\section*{Fewest-switches hopping probability and momentum adjustment}

\subsection*{1. Notation and premises}

The nuclei have Cartesian coordinates $R_\alpha$, masses $M_\alpha$ and momenta $P_\alpha=M_\alpha\dot R_\alpha$. Bold symbols collect all components $\alpha$, a dot product sums over them, and $\nabla$ is the gradient with respect to $\mathbf R$. Units are SI. The electronic Hamiltonian $H(\mathbf R)$ includes the nuclear repulsion and defines the adiabatic states, surfaces and coupling vectors:
\begin{equation}
H|k\rangle=E_k|k\rangle,\qquad \langle j|k\rangle=\delta_{jk},\qquad \mathbf d_{jk}=\langle j|\nabla k\rangle .
\label{eq:adiabatic}
\end{equation}
In linear-response TDDFT the surfaces are written $E_k=E_{\rm gs}+\hbar\omega_k$, with $E_{\rm gs}$ the Kohn--Sham ground-state total energy and $\omega_k$ an excitation frequency (zero for the ground state). Below, $E_k$ and $\mathbf d_{jk}$ are given functions of $\mathbf R$.

\begin{itemize}
\item[P1.] $H$ is real. The electronic state is confined to a finite set of adiabatic states, which are chosen real and are smooth and nondegenerate along the path.
\item[P2.] The nuclei are classical. A trajectory has one \emph{active} state $j$ and obeys $\dot{\mathbf P}=-\nabla E_j$ between hops. The electronic state follows the time-dependent Schr\"odinger equation along this path, projected on the set of P1. A hop changes the active state and leaves the electronic amplitudes unchanged.
\item[P3.] Hops form a Markov process. Its rates are fixed on a reference ensemble whose members share one prescribed path and one set of amplitudes. There the net transfer between each pair of states must equal the quantum population flux, with the fewest hops. Each trajectory then uses these rates with its own path and amplitudes.
\item[P4.] A hop is instantaneous, leaves $\mathbf R$ fixed and conserves the sum of nuclear kinetic energy and active-state energy. Its impulse lies along the part of the mean electronic force that couples the two states. Of the impulses that qualify, the smallest is taken.
\item[P5.] If no impulse qualifies, the hop is rejected, and the active state and momentum are kept.
\end{itemize}

\subsection*{2. Amplitude equation}

Differentiating $\langle j|k\rangle=\delta_{jk}$ gives $\langle\nabla j|k\rangle+\langle j|\nabla k\rangle=0$. For real states this means
\begin{equation}
\mathbf d_{jk}=-\mathbf d_{kj},\qquad \mathbf d_{kk}=0 .
\label{eq:antisym}
\end{equation}
Expand $|\Psi\rangle=\sum_j c_j(t)\,|j\rangle$. The basis moves with the nuclei, so $d|j\rangle/dt=\dot{\mathbf R}\cdot|\nabla j\rangle$ by the chain rule. The Schr\"odinger equation becomes
\begin{equation}
i\hbar\sum_j\Bigl(\dot c_j|j\rangle+c_j\,\dot{\mathbf R}\cdot|\nabla j\rangle\Bigr)=\sum_j c_jE_j|j\rangle .
\end{equation}
Project on $\langle k|$:
\begin{equation}
i\hbar\,\dot c_k=E_kc_k-i\hbar\sum_j\sigma_{kj}c_j,\qquad \sigma_{kj}=\dot{\mathbf R}\cdot\mathbf d_{kj}.
\label{eq:amplitude}
\end{equation}
By \eqref{eq:antisym}, $\sigma$ is a real antisymmetric matrix. Its entries have the dimension of a rate.

\subsection*{3. Population flux}

Let $\rho_k=|c_k|^2$. Then $\dot\rho_k=2\,\mathrm{Re}(c_k^*\dot c_k)$, and \eqref{eq:amplitude} gives
\begin{equation}
\dot\rho_k=2\,\mathrm{Re}\Bigl(-\frac{i}{\hbar}E_k\rho_k\Bigr)-2\sum_j\mathrm{Re}\bigl(c_k^*c_j\sigma_{kj}\bigr).
\end{equation}
The first bracket is purely imaginary and drops out. In the sum use $\sigma_{kj}=-\sigma_{jk}$ and $\mathrm{Re}(c_k^*c_j)=\mathrm{Re}(c_j^*c_k)$:
\begin{equation}
\dot\rho_k=\sum_jJ_{jk},\qquad J_{jk}=2\,\mathrm{Re}\bigl(c_j^*c_k\sigma_{jk}\bigr)=-J_{kj}.
\label{eq:flux}
\end{equation}
The term $J_{jk}$ enters $\dot\rho_k$ with a plus sign and $\dot\rho_j$ with a minus sign. It is therefore the flux \emph{from $j$ to $k$}. Antisymmetry conserves $\sum_k\rho_k$, which is set to 1. A change of sign of $|k\rangle$ reverses both $c_k$ and $\sigma_{jk}$, so $J_{jk}$ does not depend on the signs chosen for the states.

\subsection*{4. The fewest-switches rule}

Let $n_k$ be the fraction of the reference ensemble with active state $k$, and $w_{jk}\ge0$ the rate of hops from $j$ to $k$. A Markov process obeys the master equation
\begin{equation}
\dot n_k=\sum_{j\ne k}\bigl(n_jw_{jk}-n_kw_{kj}\bigr).
\label{eq:master}
\end{equation}
Put $n_k=\rho_k$ and match \eqref{eq:master} to \eqref{eq:flux} pair by pair, as P3 demands:
\begin{equation}
x-y=J_{jk},\qquad x=\rho_jw_{jk}\ge0,\qquad y=\rho_kw_{kj}\ge0 .
\label{eq:balance}
\end{equation}
This fixes the difference of the two one-way flows. Adding the same positive amount to both leaves it unchanged and adds hops. The number of hops within the pair, per member and unit time, is
\begin{equation}
x+y=|x-y|+2\min(x,y)=|J_{jk}|+2\min(x,y).
\end{equation}
It takes its least value $|J_{jk}|$ when the smaller flow is zero. Together with \eqref{eq:balance} this determines both flows, $x=\max(0,J_{jk})$ and $y=\max(0,-J_{jk})$. For $\rho_j>0$, therefore,
\begin{equation}
w_{jk}=\frac{\max(0,J_{jk})}{\rho_j}.
\label{eq:rate}
\end{equation}
To first order in a time step $\Delta t$, the probability that a trajectory on $j$ hops to $k$ is $w_{jk}\Delta t$:
\begin{equation}
\boxed{\;g_{j\to k}=\max\!\left[0,\;\frac{2\,\Delta t\,\mathrm{Re}\bigl(c_j^*c_k\sigma_{jk}\bigr)}{|c_j|^2}\right]\;}
\label{eq:hop}
\end{equation}
The step must be short enough that $\sum_kg_{j\to k}\ll1$ and that the rates change little within it. To sample \eqref{eq:hop}, draw $\xi$ uniformly from $[0,1)$ and select the state $k$ for which
\begin{equation}
\sum_{l<k}g_{j\to l}\le\xi<\sum_{l\le k}g_{j\to l}.
\label{eq:draw}
\end{equation}
This interval has length $g_{j\to k}$, as required. If $\xi$ lies in none of the intervals, no hop is attempted.

\paragraph{Consistency.} Take a time interval on which all $\rho_j>0$. The rates \eqref{eq:rate} are then continuous, and \eqref{eq:master} is a linear system with a unique solution for given initial values. By construction $n_k=\rho_k$ is a solution. A reference ensemble that starts with $n_k=\rho_k$ thus keeps this equality over the interval.

\paragraph{Accumulated probability.} For two states with $J_{12}\ge0$ between $t_0$ and $t_1$, equations \eqref{eq:flux} and \eqref{eq:rate} give $w_{12}=-\dot\rho_1/\rho_1$ and $w_{21}=0$. The probability of staying on state 1 is
\begin{equation}
\exp\Bigl(-\int_{t_0}^{t_1}w_{12}\,dt\Bigr)=\frac{\rho_1(t_1)}{\rho_1(t_0)} .
\end{equation}
The accumulated hopping probability equals the fractional loss of population, and no member hops twice in this interval.

\subsection*{5. Direction of the impulse}

Write $\Delta E=E_k-E_j$ for the pair $j,k$. Differentiate the eigenvalue equation in \eqref{eq:adiabatic} and project on $\langle j|$:
\begin{equation}
\langle j|\nabla H|k\rangle+E_j\mathbf d_{jk}=\delta_{jk}\nabla E_k+E_k\mathbf d_{jk}.
\end{equation}
The diagonal elements of $\nabla H$ are thus $\nabla E_k$, and the off-diagonal ones are $\Delta E\,\mathbf d_{jk}$. The latter are symmetric in $j$ and $k$, since both factors change sign on exchange. The mean electronic force on the nuclei is then
\begin{equation}
-\langle\Psi|\nabla H|\Psi\rangle=-\sum_k\rho_k\nabla E_k+\sum_{j<k}\mathbf F_{jk},\qquad
\mathbf F_{jk}=-2\,\mathrm{Re}(c_j^*c_k)\,\Delta E\,\mathbf d_{jk}.
\label{eq:force}
\end{equation}
By \eqref{eq:flux} the power of the pair force is
\begin{equation}
\dot{\mathbf R}\cdot\mathbf F_{jk}=-\Delta E\,J_{jk}.
\end{equation}
So $\mathbf F_{jk}$ takes from the nuclei the energy that the flux $J_{jk}$ gives to the electrons. It is parallel or antiparallel to $\mathbf d_{jk}$, and P4 fixes the form of the momentum after a hop $j\to k$:
\begin{equation}
\mathbf P'=\mathbf P-\gamma\,\mathbf d_{jk}.
\label{eq:kick}
\end{equation}
The real number $\gamma$ has the dimension of an action.

\subsection*{6. Size of the impulse}

Let $T=\sum_\alpha P_\alpha^2/2M_\alpha$ be the kinetic energy before the hop. After it,
\begin{equation}
T'=\sum_\alpha\frac{(P_\alpha-\gamma\,d_{jk,\alpha})^2}{2M_\alpha}=T-b\gamma+a\gamma^2,
\label{eq:kinetic}
\end{equation}
with
\begin{equation}
a=\sum_\alpha\frac{d_{jk,\alpha}^2}{2M_\alpha},\qquad b=\sum_\alpha\frac{P_\alpha\,d_{jk,\alpha}}{M_\alpha}=\sigma_{jk}.
\label{eq:ab}
\end{equation}
An attempted hop has $g_{j\to k}>0$. Hence $b\ne0$, so $\mathbf d_{jk}\ne0$ and $a>0$. Energy conservation, $T'+E_k=T+E_j$, gives
\begin{equation}
\boxed{\;a\gamma^2-b\gamma+\Delta E=0,\qquad D=b^2-4a\,\Delta E\;}
\label{eq:quadratic}
\end{equation}
where $D$ is the discriminant. To interpret it, complete the square in \eqref{eq:kinetic}:
\begin{equation}
T'=T-K_\parallel+a\Bigl(\gamma-\frac{b}{2a}\Bigr)^2,\qquad K_\parallel=\frac{b^2}{4a}.
\end{equation}
Thus $K_\parallel$ is the largest kinetic energy that an impulse along $\mathbf d_{jk}$ can remove. Since $T'\ge0$ for every $\gamma$, it obeys $K_\parallel\le T$. In these terms
\begin{equation}
\frac{D}{b^2}=1-\frac{\Delta E}{K_\parallel}.
\label{eq:disc}
\end{equation}

\paragraph{Allowed hop, $D\ge0$.} The roots of \eqref{eq:quadratic} are $(b/2a)(1\pm\sqrt{D/b^2})$. P4 selects the one of smaller modulus:
\begin{equation}
\boxed{\;\gamma=\frac{b}{2a}\left(1-\sqrt{1-\frac{\Delta E}{K_\parallel}}\right)\;}
\label{eq:gamma}
\end{equation}
It vanishes as $\Delta E\to0$. Reversing the sign of $\mathbf d_{jk}$ reverses $b$ and $\gamma$, so the impulse is unchanged. From \eqref{eq:kick} and \eqref{eq:ab}, the coupling after the hop is
\begin{equation}
\sigma_{jk}'=b-2a\gamma=b\,\sqrt{1-\frac{\Delta E}{K_\parallel}} .
\label{eq:after}
\end{equation}
For $D>0$ the motion along $\mathbf d_{jk}$ keeps its sense. It slows in an upward hop and speeds up in a downward hop. A downward hop has $\Delta E<0$, hence $D>0$, and is allowed at any momentum.

For $J_{jk}>0$ the reference ensemble makes $J_{jk}$ hops per member and unit time, each with impulse $-\gamma\,\mathbf d_{jk}$. With \eqref{eq:flux}, \eqref{eq:force} and \eqref{eq:gamma}, the mean force of these impulses is
\begin{equation}
-J_{jk}\gamma\,\mathbf d_{jk}=\frac{b\gamma}{\Delta E}\,\mathbf F_{jk}=\frac{2}{1+\sqrt{1-\Delta E/K_\parallel}}\;\mathbf F_{jk}.
\end{equation}
It tends to the pair force $\mathbf F_{jk}$ as $\Delta E/K_\parallel\to0$.

\paragraph{Frustrated hop, $D<0$.} Equation \eqref{eq:quadratic} has no real root, and the hop is called \emph{frustrated}. By \eqref{eq:disc} the condition is
\begin{equation}
\boxed{\;\Delta E>K_\parallel\;}
\label{eq:frustrated}
\end{equation}
It can hold even when $T>\Delta E$, because the energy $T-K_\parallel$ is out of reach of the impulse. By P5 the trajectory continues on $j$ with unchanged momentum, which conserves its energy.

Rejection breaks the balance \eqref{eq:balance}. For two states with $J_{12}>0$ and all hops $1\to2$ frustrated, $\dot n_2=0$ while $\dot\rho_2=J_{12}>0$. The equality $n_k=\rho_k$ is thus established for a common path without rejected hops, the conditions used in Section 4.

\subsection*{7. Illustration: ionic--covalent crossing in a model of NaCl}

\paragraph{Model.} Take two orthonormal states, covalent (Na + Cl) and ionic (Na$^+$ + Cl$^-$), with no derivative coupling between them. At internuclear distance $r$ let
\begin{equation}
H=\begin{pmatrix}0&\lambda\\ \lambda&U(r)\end{pmatrix},\qquad U(r)=U_\infty-\frac{\kappa}{r},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}.
\label{eq:model}
\end{equation}
The asymptotic offset $U_\infty=1.5$~eV and the constant coupling $\lambda=0.02$~eV are assumed parameters, so the results below are those of the model.

Define $G=\sqrt{U^2+4\lambda^2}$ and an angle $0<\theta<\pi/2$ by $\cos2\theta=U/G$, $\sin2\theta=2\lambda/G$. The eigenvalues are $E_1=(U-G)/2$ and $E_2=(U+G)/2$, with
\begin{equation}
|1\rangle=\cos\theta\,|{\rm cov}\rangle-\sin\theta\,|{\rm ion}\rangle,\qquad
|2\rangle=\sin\theta\,|{\rm cov}\rangle+\cos\theta\,|{\rm ion}\rangle .
\end{equation}
Since $\partial_r|2\rangle=(d\theta/dr)|1\rangle$, differentiating $\cot2\theta=U/(2\lambda)$ gives the radial coupling
\begin{equation}
d(r)=\langle1|\partial_r2\rangle=\frac{d\theta}{dr}=-\frac{\lambda}{G^2}\,\frac{\kappa}{r^2}.
\end{equation}
The diagonal elements of \eqref{eq:model} cross at $r_x=\kappa/U_\infty=9.60$~\AA. There $\Delta E=2\lambda=0.040$~eV and $d=-U_\infty^2/(4\lambda\kappa)=-1.95$~\AA$^{-1}$.

\paragraph{Reduction to the bond.} Let $\hat{\mathbf n}$ point from Cl to Na. The states depend on the nuclear positions through $r$, so $\mathbf d_{12}$ has the part $d\,\hat{\mathbf n}$ on Na and $-d\,\hat{\mathbf n}$ on Cl. With the reduced mass $\mu=M_{\rm Na}M_{\rm Cl}/(M_{\rm Na}+M_{\rm Cl})$, equations \eqref{eq:ab} and \eqref{eq:after} give
\begin{equation}
a=\frac{d^2}{2\mu},\qquad b=\dot r\,d,\qquad K_\parallel=\tfrac12\mu\dot r^2,\qquad
\dot r'=\dot r\,\sqrt{1-\frac{\Delta E}{K_\parallel}} .
\label{eq:radial}
\end{equation}
The two impulses are equal, opposite and directed along the bond. They conserve total momentum and angular momentum and leave the tangential velocities unchanged.

\paragraph{One time step.} Take $M_{\rm Na}=22.99$~amu and $M_{\rm Cl}=34.97$~amu, so that $\mu=13.87$~amu. A trajectory on state 1 passes $r_x$ inward with kinetic energy $T=0.2$~eV in the centre-of-mass frame. Its amplitudes at that instant are given as $c_1=\sqrt{\rho_1}$ and $c_2=\sqrt{1-\rho_1}\,e^{-i\pi/4}$ with $\rho_1=0.7$, and the step is $\Delta t=0.1$~fs. Both $\dot r$ and $d$ are negative, so $\sigma_{12}>0$, and \eqref{eq:hop} becomes
\begin{equation}
g_{1\to2}=2\,\Delta t\,\sigma_{12}\sqrt{\frac{1-\rho_1}{\rho_1}}\;\cos\frac{\pi}{4},\qquad g_{2\to1}=0 .
\end{equation}
The table applies this, with \eqref{eq:disc}, \eqref{eq:gamma} and \eqref{eq:radial}, to three approaches that share the same $T$ and differ in its radial part $K_\parallel$. The first is head-on.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$K_\parallel$ (eV) & $\dot r$ (\AA/ps) & $\sigma_{12}$ (ps$^{-1}$) & $g_{1\to2}$ (\%) & $D/b^2$ & $\gamma/\hbar$ & $\dot r'$ (\AA/ps)\\
\hline
$0.2$ & $-16.7$ & $32.6$ & $0.302$ & $0.80$ & $1.97$ & $-14.9$\\
$0.08$ & $-10.5$ & $20.6$ & $0.191$ & $0.50$ & $3.46$ & $-7.46$\\
$0.02$ & $-5.27$ & $10.3$ & $0.0954$ & $-1.00$ & no real root & frustrated\\
\hline
\end{tabular}
\end{center}

For the head-on case, propagate $|\Psi\rangle$ over the step in the covalent--ionic basis, with constant $\dot r$ and with \eqref{eq:model} taken at the midpoint. Projection on $|1\rangle$ at the end of the step gives a fractional loss of $\rho_1$ of $0.301$\,\%, which agrees with $g_{1\to2}$ to within one part in a hundred.

In the first two cases an attempted hop is accepted, and the radial motion supplies the gap energy. In the third, $g_{1\to2}$ is positive and $T$ is $5.0$ times the gap, yet $K_\parallel<2\lambda$ and the hop is frustrated. By \eqref{eq:frustrated}, an upward hop at $r_x$ in this model needs a radial speed of at least $\sqrt{4\lambda/\mu}=7.46$~\AA/ps, whatever the tangential motion.

How large does the impulse become as the radial motion slows towards this threshold? The figure shows $\gamma/\hbar$ from \eqref{eq:gamma} for an upward hop at $r_x$, with $\Delta E=0.040$~eV fixed, together with its small-gap limit $\gamma\approx\Delta E/b$, from the threshold $K_\parallel=\Delta E$ at the left edge to the head-on approach at the right edge. Head-on, the impulse exceeds the limit by only 5.6\,\%, but it rises steeply near the threshold and there reaches twice the limit, $\gamma/\hbar=8.3$.

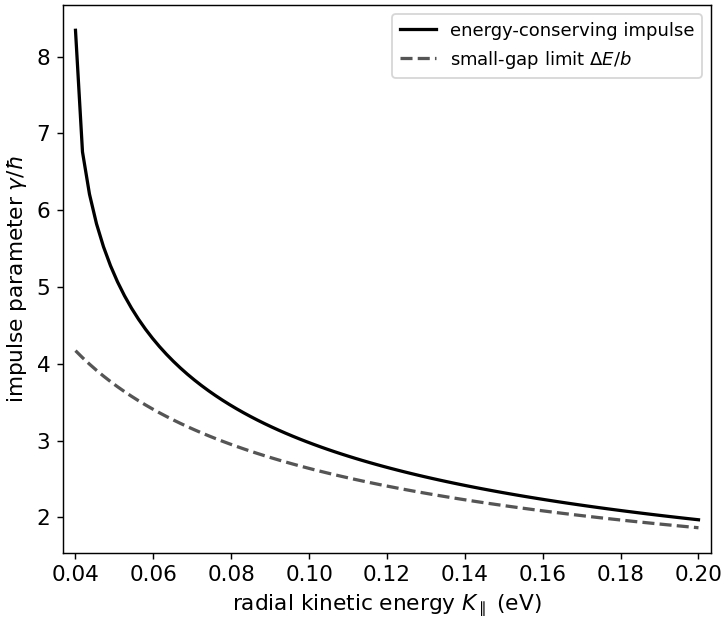

